\section*{Question}

\textbf{Why is my van der Waals critical pressure for caesium absurd when $Z_c=3/8$ checks out?}

I am modelling caesium as a van der Waals fluid, in which $N$ atoms in a volume $V$ at temperature $T$ have the pressure
\begin{equation}
p=\frac{Nk_BT}{V-Nb}-\frac{aN^2}{V^2},
\label{eq:eos}
\end{equation}
with constants $a>0$ and $b>0$, and with $V>Nb$. For the model I assume a critical temperature $T_c=1924$ K and an excluded volume $b=0.16\ \mathrm{nm^3}$ per atom. The atomic mass is $m=132.9$ amu.

I want $a$, the critical volume and pressure, and the reduced equation of state. Starting from $RT_c=8a/(27b)$, I get $p_c=1.25 \times 10^{31}$ Pa. Yet my critical compressibility factor comes out as $3/8$, as it should. Which line is wrong?

\section*{Answer}

Your $b$ belongs to one atom, and you have put it into a formula written for one mole.

I will write $a$, $b$ and $v=V/N$ for per-atom quantities, and $a_m$, $b_m$ and $V_m=N_Av$ for molar ones. The gas constant is $R=N_Ak_B$, and the compressibility factor is $Z=pv/(k_BT)=pV_m/(RT)$. Since $N_A$ carries the unit $\mathrm{mol^{-1}}$, I use a separate symbol for the pure number
\begin{equation}
N_0=N_A\times 1\ \mathrm{mol}=6.02 \times 10^{23}.
\end{equation}
The numerical results rest on your assumed $T_c$ and $b$, so they describe the model and are not measured properties of caesium.

\subsection*{The wrong attempt}

\textbf{This attempt is wrong.} Its faulty values carry a superscript w.

Start from the molar equation of state,
\begin{equation}
p=\frac{RT}{V_m-b_m}-\frac{a_m}{V_m^2}.
\label{eq:molar}
\end{equation}
Setting its first and second volume derivatives to zero gives
\begin{equation}
V_{m,c}=3b_m,\qquad RT_c=\frac{8a_m}{27b_m},\qquad p_c=\frac{a_m}{27b_m^2}.
\label{eq:molarcrit}
\end{equation}
Convert the given excluded volume to SI units and insert it:
\begin{equation}
b_m^{\mathrm w}=1.60 \times 10^{-28}\ \mathrm{m^3\,mol^{-1}}\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
The critical temperature then fixes the attraction constant, and the pressure follows:
\begin{align}
a_m^{\mathrm w}&=\frac{27}{8}RT_c\,b_m^{\mathrm w}=8.64 \times 10^{-24}\ \mathrm{J\,m^3\,mol^{-2}}\qquad\text{(wrong)},\\
p_c^{\mathrm w}&=\frac{RT_c}{8b_m^{\mathrm w}}=1.25 \times 10^{31}\ \mathrm{Pa}\qquad\text{(wrong)}.
\end{align}
Finally, with $V_{m,c}^{\mathrm w}=3b_m^{\mathrm w}$, comes the apparent confirmation:
\begin{equation}
Z_c=\frac{RT_c}{8b_m^{\mathrm w}}\,\frac{3b_m^{\mathrm w}}{RT_c}=\frac38.
\label{eq:check}
\end{equation}

\subsection*{The symptom}

\emph{The atoms do not fit.} Equation~\eqref{eq:eos} requires $V>Nb$, so one mole needs more than $N_0b=96.4\ \mathrm{cm^3}$. The attempt puts that whole mole into $3b=0.480\ \mathrm{nm^3}$, the excluded volume of three atoms. Its critical point lies outside the domain of the equation of state.

Reading $3b$ as the volume per atom does not rescue the pressure. The attraction term in \eqref{eq:eos} is negative, so at $v=3b$ and $T=T_c$
\begin{equation}
p<\frac{k_BT_c}{2b}=83.0\ \mathrm{MPa}.
\end{equation}
The value $p_c^{\mathrm w}$ is $N_0/4$ times this upper bound.

The units show the same fault. With $b$ kept in $\mathrm{m^3}$, as it was given, $RT_c/(8b)$ has the unit $\mathrm{Pa\,mol^{-1}}$, which is not a pressure.

The check \eqref{eq:check} cannot detect any of this. Multiplying $b_m$ by any positive factor $\lambda$ at fixed $T_c$ multiplies $V_{m,c}$ by $\lambda$ and divides $p_c$ by $\lambda$. Their product is unchanged, so every positive value of $b_m$ passes.

\subsection*{The faulty line}

The fault is in \eqref{eq:fault}, where a volume per atom was relabelled as a volume per mole. To find the proper conversion, write \eqref{eq:eos} in terms of $v$ and then substitute $v=V_m/N_A$:
\begin{equation}
p=\frac{k_BT}{v-b}-\frac{a}{v^2}
=\frac{N_Ak_BT}{V_m-N_Ab}-\frac{N_A^2a}{V_m^2}.
\label{eq:atom}
\end{equation}
Comparison with \eqref{eq:molar} gives
\begin{equation}
b_m=N_Ab,\qquad a_m=N_A^2a.
\label{eq:convert}
\end{equation}
The two constants convert with different powers of $N_A$, because the excluded volume in \eqref{eq:eos} is linear in $N$ and the attraction term is quadratic. The consistent sets are $(v,a,b,k_B)$ and $(V_m,a_m,b_m,R)$.

\subsection*{The mended derivation}

Work per atom throughout. The critical point is the point at which an isotherm has a horizontal inflection:
\begin{align}
\left(\frac{\partial p}{\partial v}\right)_T&=-\frac{k_BT}{(v-b)^2}+\frac{2a}{v^3}=0,\\
\left(\frac{\partial^2p}{\partial v^2}\right)_T&=\frac{2k_BT}{(v-b)^3}-\frac{6a}{v^4}=0.
\end{align}
These conditions read
\begin{equation}
\frac{k_BT_c}{(v_c-b)^2}=\frac{2a}{v_c^3},\qquad
\frac{k_BT_c}{(v_c-b)^3}=\frac{3a}{v_c^4}.
\end{equation}
Dividing the first by the second eliminates both $T_c$ and $a$ and leaves $v_c-b=2v_c/3$. Putting the solution back into the first condition gives the temperature:
\begin{equation}
v_c=3b,\qquad k_BT_c=\frac{2a(2b)^2}{(3b)^3}=\frac{8a}{27b}.
\label{eq:crit}
\end{equation}
The third derivative there is $-a/(81b^5)$, which is nonzero, so the point is indeed an inflection. Equation~\eqref{eq:atom} now gives
\begin{equation}
p_c=\frac{4a}{27b^2}-\frac{a}{9b^2}=\frac{a}{27b^2}=\frac{k_BT_c}{8b},
\qquad
Z_c=\frac{p_cv_c}{k_BT_c}=\frac38.
\label{eq:pc}
\end{equation}
By \eqref{eq:convert}, $a_m/b_m=N_Aa/b$ and $a_m/b_m^2=a/b^2$. These results therefore reproduce \eqref{eq:molarcrit}, which is correct when it is fed molar constants.

For the reduced equation define $p_r=p/p_c$, $v_r=v/v_c$ and $T_r=T/T_c$. Substitution in \eqref{eq:atom} yields
\begin{equation}
\frac{a}{27b^2}\,p_r=\frac{8a}{27b^2}\,\frac{T_r}{3v_r-1}-\frac{a}{9b^2v_r^2}.
\end{equation}
Divide by $a/(27b^2)$, move the last term to the left and multiply by $3v_r-1$:
\begin{equation}
\boxed{\left(p_r+\frac{3}{v_r^2}\right)(3v_r-1)=8T_r}
\label{eq:reduced}
\end{equation}
This holds for a homogeneous fluid obeying \eqref{eq:eos} with constant $a$ and $b$, for $v_r>1/3$. It contains no parameter, and since $v/v_c=V_m/V_{m,c}$ it is the same in both conventions. Like $Z_c$, it cannot reveal the slip, which appears when reduced values are turned back into pressures and volumes.

\subsection*{The size of the error}

For your caesium model, \eqref{eq:crit} and \eqref{eq:pc} give
\begin{align}
a&=\frac{27}{8}k_BT_c\,b=1.43 \times 10^{-47}\ \mathrm{J\,m^3},\\
v_c&=0.480\ \mathrm{nm^3},\qquad p_c=20.8\ \mathrm{MPa}.
\end{align}
The table compares the two calculations in molar form and includes the critical mass density $\rho_c=N_Am/V_{m,c}$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong & Mended & Wrong/mended\\
\hline
$b_m$ ($\mathrm{m^3\,mol^{-1}}$) & $1.60 \times 10^{-28}$ & $9.64 \times 10^{-5}$ & $1/N_0$\\
$a_m$ ($\mathrm{J\,m^3\,mol^{-2}}$) & $8.64 \times 10^{-24}$ & $5.20$ & $1/N_0$\\
$V_{m,c}$ ($\mathrm{m^3\,mol^{-1}}$) & $4.80 \times 10^{-28}$ & $2.89 \times 10^{-4}$ & $1/N_0$\\
$p_c$ (Pa) & $1.25 \times 10^{31}$ & $2.08 \times 10^{7}$ & $N_0$\\
$\rho_c$ ($\mathrm{kg\,m^{-3}}$) & $2.77 \times 10^{26}$ & $460$ & $N_0$\\
$Z_c$ & $3/8$ & $3/8$ & $1$\\
\hline
\end{tabular}
\end{center}

The pressure and density are too large by $23.8$ orders of magnitude. The attempt's attraction constant is right in neither convention: its SI numerical value is $N_0$ times that of $a$ and $1/N_0$ times that of $a_m$.

If the correct per-atom values of both $a$ and $b$ are read as molar ones in \eqref{eq:molarcrit}, the pressure comes out right, because $a/b^2=a_m/b_m^2$. The critical volume is still too small by the factor $N_0$, and the critical temperature becomes $T_c/N_0=3.19 \times 10^{-21}$ K instead of $1924$ K.

The factor $N_0$ does not depend on the fluid. A model process gas with assumed $T_c=300$ K and assumed $b=0.1\ \mathrm{nm^3}$ has $p_c=5.18$ MPa, and your route would overestimate it by the same factor. At $T_r=3/2$ and $v_r=2$, equation~\eqref{eq:reduced} gives $p_r=1.65$ for both fluids. With the mended critical pressures, that is $8.54$ MPa for the model process gas and $34.2$ MPa for the caesium model.

The plot below shows three isotherms of \eqref{eq:atom} for the caesium model on a logarithmic pressure axis, with $b=0.16\ \mathrm{nm^3}$ and the mended $a=1.43 \times 10^{-47}\ \mathrm{J\,m^3}$ held fixed. The critical isotherm has its horizontal inflection at $v_c=0.480\ \mathrm{nm^3}$ and $p_c=20.8$ MPa, while the colder one passes through a minimum and a maximum and the hotter one falls steadily. The attempt's $p_c^{\mathrm w}$ would lie $23.8$ decades above the horizontal line.

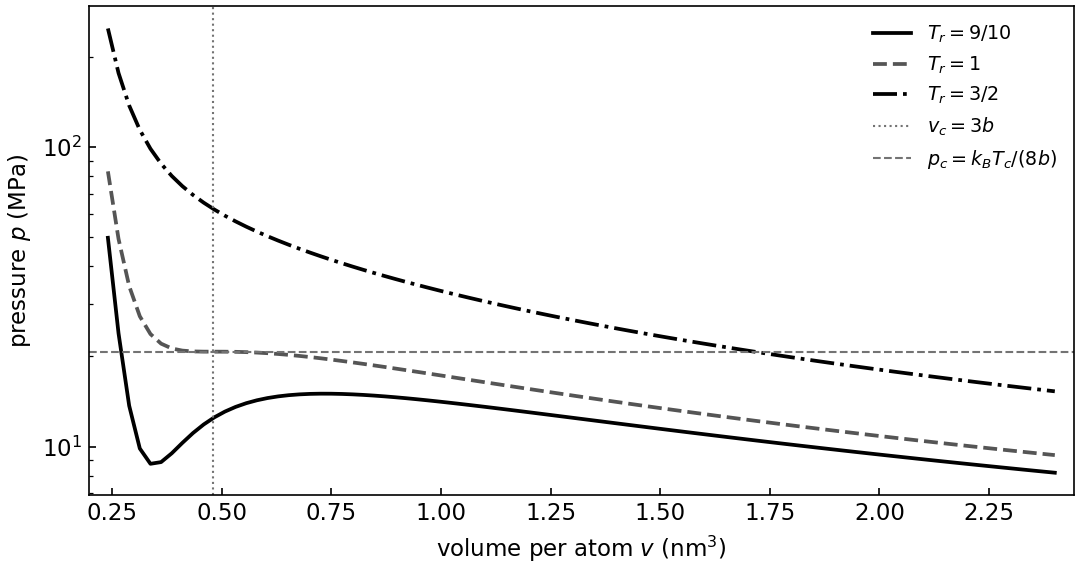

